\section*{Inferring the Stoner product from constraining fields}

Nonmagnetic bcc Fe is held at a small spin moment while the exchange-correlation (xc) spin kernel is multiplied by a factor $\lambda$. From the fields that hold the moment at four values of $\lambda<1$, you will infer two parameters and decide whether the paramagnet is stable at $\lambda=1$.

\subsection*{Conventions and premises}

Let $m(\mathbf r)=n_\uparrow-n_\downarrow$, and let $M=\int m\,d^3r$ over the one-atom cell, so that the spin moment is $M\mu_B$ per atom. A uniform field adds the potential $-\sigma b$ to spin $\sigma=\pm1$, with $b$ an energy. $N$ is the density of states at the Fermi level $E_F$ per atom and per spin.

The treatment is adiabatic LSDA at zero temperature, without spin--orbit coupling and to first order in $M$. The static limit takes the frequency to zero before the wave vector. The xc kernel is local,
\begin{equation}
f_m(\mathbf r)=\left.\frac{\partial^2 e_{xc}}{\partial m^2}\right|_{m=0},\qquad
\delta v_{xc,\sigma}=\sigma\lambda f_m m ,
\end{equation}
where $e_{xc}$ is the xc energy per volume.

\subsection*{Step 1: the response without the kernel}

\textbf{Predict:} by how much does $M$ change when the two spin bands shift by $\mp b$?

Each spin population changes by $Nb$, with opposite signs, so $M=2Nb$. The added density has the profile of the Fermi-level states, $\gamma(\mathbf r)$, normalised to $\int\gamma\,d^3r=1$ in the cell. The Kohn--Sham spin response $\chi_s$ therefore obeys
\begin{equation}
\int\chi_s(\mathbf r,\mathbf r')\,d^3r'=2N\gamma(\mathbf r).
\end{equation}
Here $\chi_s$ acts on lattice-periodic fields. It is symmetric in its arguments, so integrating over $\mathbf r$ instead gives $2N\gamma(\mathbf r')$.

\subsection*{Step 2: switch on the kernel}

The effective field is $b-\lambda f_m m$. Equal and opposite changes of the spin densities leave the total density unchanged to first order, so no Hartree term enters. Integrating the Dyson equation over the cell gives
\begin{equation}
M=2N\int\gamma\,(b-\lambda f_m m)\,d^3r .
\end{equation}
Now adopt the profile premise $m=M\gamma$ for every $\lambda$ and define
\begin{equation}
I=-2\int f_m\gamma^2\,d^3r .
\end{equation}

\textbf{Predict:} where does $I$ enter the susceptibility?

The equation becomes $M=2Nb+\lambda NIM$, hence
\begin{equation}
\chi_\lambda=\frac{M}{b}=\frac{2N}{1-\lambda IN},\qquad
\chi_{\rm Pauli}=2N .
\end{equation}
Multiplication by $\mu_B^2$ converts these to magnetic moment per magnetic field. The factor 2 in $I$ belongs to the definition of $f_m$ as a derivative with respect to $m$.

\subsection*{Step 3: read stability from the field}

If $M$ is imposed, the field is the Lagrange multiplier of that constraint, $b=dE/dM$. Solving for it and integrating from zero moment gives
\begin{equation}
b(\lambda)=\frac M2\left(\frac1N-\lambda I\right),\qquad
E(M)-E(0)=\frac{M^2}{4}\left(\frac1N-\lambda I\right).
\end{equation}

\textbf{Predict:} what does a negative $b$ at positive $M$ mean?

The field must hold the moment back, and the energy falls as $M$ grows. At $\lambda=1$ this happens when $IN>1$, the Stoner criterion for instability of the paramagnet.

\subsection*{The data}

The following values are made for this exercise and rounded to one decimal in meV. They represent calculations for nonmagnetic bcc Fe at an imposed $M=0.05$.

\begin{center}
\begin{tabular}{cc}
$\lambda$ & $b$ (meV)\\ \hline
0 & 15.5\\
0.2 & 10.8\\
0.4 & 6.3\\
0.6 & 1.8
\end{tabular}
\end{center}

The errors of the four fields are independent, with zero mean and standard deviation $s=0.1$ meV, rounding included. The values of $\lambda$ and $M$ are taken as error-free.

\textbf{Predict:} all four fields are positive. Does that make the paramagnet stable at $\lambda=1$? Write down your answer before going on.

\subsection*{Step 4: invert the data}

The field is a straight line in $\lambda$,
\begin{equation}
b_i=a-g\lambda_i,\qquad a=\frac{M}{2N},\qquad g=\frac{MI}{2}.
\end{equation}
Equal standard deviations call for equal weights. With means $\bar\lambda,\bar b$ and $Q=\sum_i(\lambda_i-\bar\lambda)^2$, least squares gives
\begin{equation}
g=-\frac1Q\sum_i(\lambda_i-\bar\lambda)b_i,\qquad
a=\bar b+g\bar\lambda .
\end{equation}
The data yield $a=15.4$ meV and $g=22.8$ meV. The parameters follow as
\begin{equation}
I=\frac{2g}{M}=0.912\ \mathrm{eV},\qquad
N=\frac{M}{2a}=1.619\ \mathrm{eV}^{-1}.
\end{equation}
Their product, written $S$, needs no value of $M$:
\begin{equation}
S=IN=\frac ga=1.477.
\end{equation}
The squared residuals divided by $s^2$ add up to 1.2. This is below the expected value 2, which is four data minus two fitted parameters, so the scatter gives no reason to reject the line.

\subsection*{Step 5: carry the errors through}

\textbf{Predict:} may you combine the errors of $I$ and $N$ as if they were independent?

Start from quantities that are uncorrelated. Since $\sum_i(\lambda_i-\bar\lambda)=0$, the errors $\delta g$ and $\delta\bar b$ have zero covariance, with variances $s^2/Q$ and $s^2/4$. From $\delta a=\delta\bar b+\bar\lambda\,\delta g$,
\begin{equation}
\sigma_a^2=s^2\left(\frac14+\frac{\bar\lambda^2}{Q}\right),\qquad
\mathrm{cov}(a,g)=\frac{\bar\lambda s^2}{Q}>0 .
\end{equation}
To first order in the errors,
\begin{equation}
\sigma_I=\frac{2s}{M\sqrt Q}=0.009\ \mathrm{eV},\qquad
\sigma_N=\frac{N\sigma_a}{a}=0.009\ \mathrm{eV}^{-1}.
\end{equation}
An error that raises $g$ tends to raise $a$, which raises $I$ and lowers $N$. The two errors partly cancel in the product:
\begin{equation}
\delta S=\frac{\delta g-S\,\delta a}{a}
=\frac{(1-S\bar\lambda)\,\delta g-S\,\delta\bar b}{a},
\end{equation}
\begin{equation}
\sigma_S=\frac sa\sqrt{\frac{(1-S\bar\lambda)^2}{Q}+\frac{S^2}{4}}=0.009.
\end{equation}
Treating $I$ and $N$ as independent would give the larger value 0.017.

\subsection*{Step 6: check your prediction}

The field changes sign at $\lambda_c=1/S=0.677$, above the largest $\lambda$ in the table and below 1. Extrapolation to the full kernel gives
\begin{equation}
b(1)=a-g=-7.36\ \mathrm{meV},\qquad
\sigma_{b(1)}=s\sqrt{\frac14+\frac{(1-\bar\lambda)^2}{Q}}=0.16\ \mathrm{meV}.
\end{equation}
The positive fields in the table therefore do not imply stability at $\lambda=1$. The inferred $S$ lies 51 standard deviations above 1, and the paramagnet described by these data is unstable.

The four data points lie close to a falling straight line that crosses zero only beyond the last of them, at $\lambda_c$, and is well below zero at $\lambda=1$. The plot shows the constraining field $b$ against the kernel factor $\lambda$ at the fixed moment $M=0.05$, with the least-squares line extended to the full kernel.

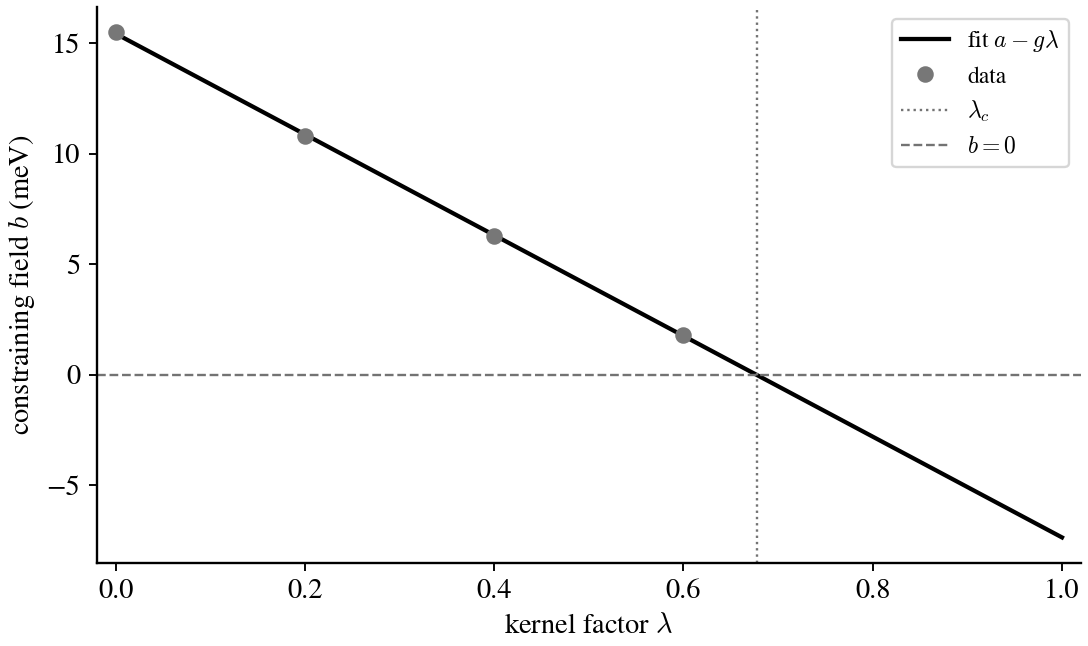

The susceptibility ratio at $\lambda=1$ is
\begin{equation}
\frac{\chi}{\chi_{\rm Pauli}}=\frac1{1-S}=-2.10,\qquad
\sigma_{\chi/\chi_{\rm Pauli}}=\frac{\sigma_S}{(1-S)^2}=0.04.
\end{equation}
Its negative sign describes a state held by the constraint; without the constraint, the energy decreases as the moment grows.

\subsection*{One more prediction}

Suppose the imposed moment was really $M(1+\epsilon)$ in all four runs. Which of $I$, $N$ and $S$ must you correct?

\textbf{Answer:} $I$ is divided by $1+\epsilon$ and $N$ is multiplied by it, while $S=g/a$ stays the same. A common calibration error of the moment shifts both parameters but leaves the verdict on stability unchanged.